# Berkson error in a gauge linearity study

A film-thickness gauge is checked with oxide wafers. Each wafer carries an assigned thickness $z_i$, the mean thickness of its batch, while its own true thickness is $x_i$. The study regresses the readings $y_i$ on the assigned values $z_i$. What do the fitted coefficients estimate?

## Premises and conventions

Write the true thickness as

$$x_i = z_i + \delta_i .$$

1. **Berkson scatter.** The deviations $\delta_i$ are independent of the assigned values, with mean zero and the same variance $u^2$ in every batch. Hence, with $z=(z_1,\dots,z_n)$,
$$E[\delta_i\mid z]=0,\qquad E[\delta_i^2\mid z]=u^2 .$$
2. **Gauge response.** The reading is $y_i = a + b x_i + c x_i^2 + e_i$, with constant $a$, $b$, $c$. The response is linear when $c=0$.
3. **Reading noise.** $E[e_i\mid z,\delta]=0$, where $\delta=(\delta_1,\dots,\delta_n)$.
4. **Fit.** A linear response is fitted by a straight line in $z$, and a quadratic response by a quadratic in $z$, both by ordinary least squares. The assigned values include at least two distinct thicknesses for the line and three for the quadratic.

The zero mean in premise 1 fits the setting: if a wafer is drawn with equal probability from its batch, its expected thickness is the batch mean, which is $z_i$.

"Unbiased" refers to the average over repeated draws of wafers and noise, with the assigned values held fixed.

## Step 1: the linear response

**Predict first.** The regressor $z_i$ differs from the true thickness $x_i$. Does this flatten the fitted slope?

Substitute $x_i=z_i+\delta_i$ into the response with $c=0$:

$$y_i = a + b z_i + (b\delta_i + e_i).$$

The bracket acts as the error of the regression. Premise 3 gives $E[e_i\mid z]=0$ after averaging over $\delta$, so

$$E[b\delta_i+e_i\mid z]=b\cdot 0+0=0,$$

and therefore

$$E[y_i\mid z]=a+bz_i .$$

The mean reading lies on the original line. The slope is not flattened, because the error has mean zero at every assigned value. Step 3 carries this property over to the least-squares estimates.

## Step 2: the quadratic response

**Predict first.** Expand $(z_i+\delta_i)^2$. Which of its three terms survive averaging, and which coefficient does each one feed?

The expansion is

$$x_i^2 = z_i^2 + 2z_i\delta_i + \delta_i^2 .$$

Take the mean at fixed $z$, term by term:

- $z_i^2$ is fixed and stays as it is.
- $2z_i\delta_i$ has mean $2z_iE[\delta_i\mid z]=0$, so nothing is added to the slope.
- $\delta_i^2$ has mean $u^2$, which does not depend on $z_i$.

Thus $E[x_i^2\mid z]=z_i^2+u^2$. Insert this into the response:

$$E[y_i\mid z]=a+bz_i+c(z_i^2+u^2),$$

and collect powers of $z_i$:

$$\boxed{E[y_i\mid z]=(a+cu^2)+bz_i+cz_i^2}$$

The constant term has moved by $cu^2$. The other two coefficients have not moved.

**Check your understanding.** Would a skewed thickness distribution change the result? The derivation used the mean and variance of $\delta_i$ and no higher moment. Skewness at fixed mean and variance therefore leaves the boxed equation unchanged.

## Step 3: from the mean curve to the fitted coefficients

The boxed equation describes mean readings. We still need the mean of the estimates.

**Predict first.** The scatter about the mean curve may vary with thickness. Does unbiasedness of ordinary least squares require it to be constant?

Let row $i$ of the matrix $X$ be $(1,z_i,z_i^2)$, and define

$$\beta^*=\begin{pmatrix}a+cu^2\\ b\\ c\end{pmatrix}.$$

The boxed equation for all readings together is $E[y\mid z]=X\beta^*$.

The matrix $X^{T}X$ is invertible. To see this, suppose $X^{T}Xv=0$. Then $v^{T}X^{T}Xv=\lVert Xv\rVert^2=0$, so $Xv=0$. The polynomial $v_0+v_1z+v_2z^2$ then vanishes at three or more distinct thicknesses. A nonzero polynomial of degree at most two has at most two roots, so $v=0$.

The least-squares estimate is therefore

$$\hat\beta=(X^{T}X)^{-1}X^{T}y .$$

Since $X$ is fixed once $z$ is fixed,

$$E[\hat\beta\mid z]=(X^{T}X)^{-1}X^{T}X\beta^*=\beta^* .$$

Written out,

$$E[\hat a\mid z]=a+cu^2,\qquad E[\hat b\mid z]=b,\qquad E[\hat c\mid z]=c .$$

No variance or covariance of the readings entered this step, so constant scatter is not required. For the linear response, use rows $(1,z_i)$ and $\beta^*=(a,b)^T$. The same argument, with two distinct thicknesses and a polynomial of degree at most one, gives $E[\hat a\mid z]=a$ and $E[\hat b\mid z]=b$.

**Check your understanding.** Can more wafers, or repeated readings of each wafer, remove the shift? Each added reading has the same conditional mean curve, so $E[\hat a\mid z]$ remains $a+cu^2$. The shift contains no sample size.

## Step 4: what the linearity plot shows

A linearity study plots gauge bias. Define the true bias at thickness $x$ as

$$B(x)=a+(b-1)x+cx^2 .$$

The study computes $y_i-z_i$ instead.

**Predict first.** Is the plotted bias curve displaced at thin oxide, at thick oxide, or equally at both?

Subtract $z_i$ from the boxed equation:

$$E[y_i-z_i\mid z]=(a+cu^2)+(b-1)z_i+cz_i^2=B(z_i)+cu^2 .$$

The whole curve is displaced vertically by $cu^2$, equally at every assigned thickness. The direction is up for $c>0$ and down for $c<0$.

If $u^2$ is known, the displacement can be removed from the intercept:

$$\hat a_{\text{corr}}=\hat a-\hat c\,u^2,\qquad E[\hat a_{\text{corr}}\mid z]=a+cu^2-cu^2=a .$$

## Numerical illustration: five oxide batches

Consider a model study with batch-mean thicknesses of 20, 40, 60, 80 and 100 nm. The assumed wafer-to-wafer standard deviation is $u=$ 5 nm. The assumed gauge coefficients are $a=$ 0.1 nm, $b=$ 0.9 and $c=$ 0.001 nm$^{-1}$.

For a concrete distribution, assume that $\delta$ is uniform between $-\sqrt3\,u$ and $\sqrt3\,u$. Its mean is zero, and its variance is $(\sqrt3\,u)^2/3=u^2$. All true thicknesses remain positive with these values.

**Predict first.** Calculate $cu^2$ before reading on.

The shift is

$$cu^2 =$$ 0.025 nm,

so the expected fitted intercept is 0.125 nm instead of 0.1 nm.

The table compares the response at the assigned thickness with the mean reading, obtained by averaging the response over the uniform distribution.

| Assigned $z$ (nm) | $a+bz+cz^2$ (nm) | Mean reading (nm) |
|---:|---:|---:|
| 20 | 18.500 | 18.525 |
| 40 | 37.700 | 37.725 |
| 60 | 57.700 | 57.725 |
| 80 | 78.500 | 78.525 |
| 100 | 100.100 | 100.125 |

Every row shows the same displacement. A least-squares quadratic through the mean readings has intercept 0.125 nm, slope 0.900 and curvature 0.0010 nm$^{-1}$. The slope and curvature are those of the gauge, while the intercept carries the shift. Subtracting $cu^2$ returns an intercept of 0.100 nm.

**Last prediction.** What happens if the wafer-to-wafer standard deviation doubles? The shift is proportional to $u^2$, so it becomes four times as large: 0.100 nm.

Does the wafer-to-wafer scatter change the shape of the bias curve, or only its height? The plot shows the true bias $B(z)$ and the mean plotted bias for $u=$ 5 nm and $u=$ 10 nm, for assigned thicknesses from 40 to 60 nm, with $a=$ 0.1 nm, $b=$ 0.9 and $c=$ 0.001 nm$^{-1}$ held fixed. Only the height changes: each curve with scatter lies above the true bias by the same amount at every thickness, and doubling $u$ makes this displacement four times as large.

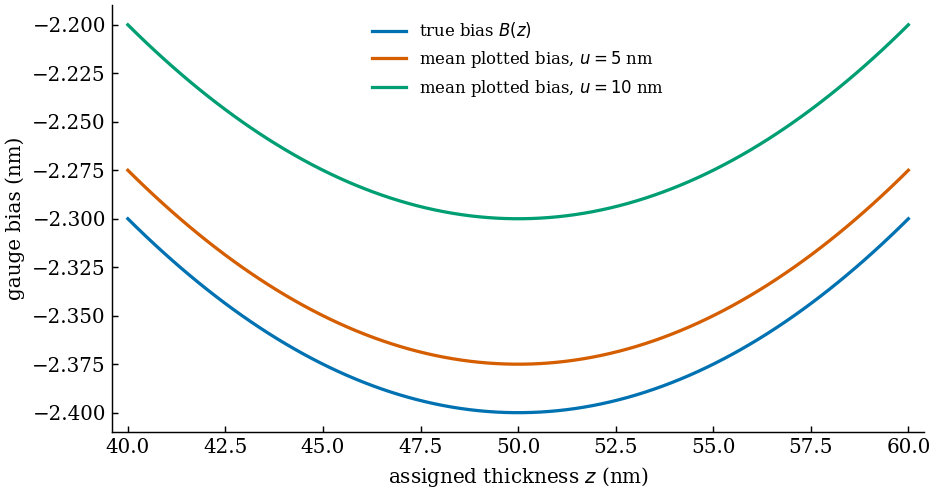

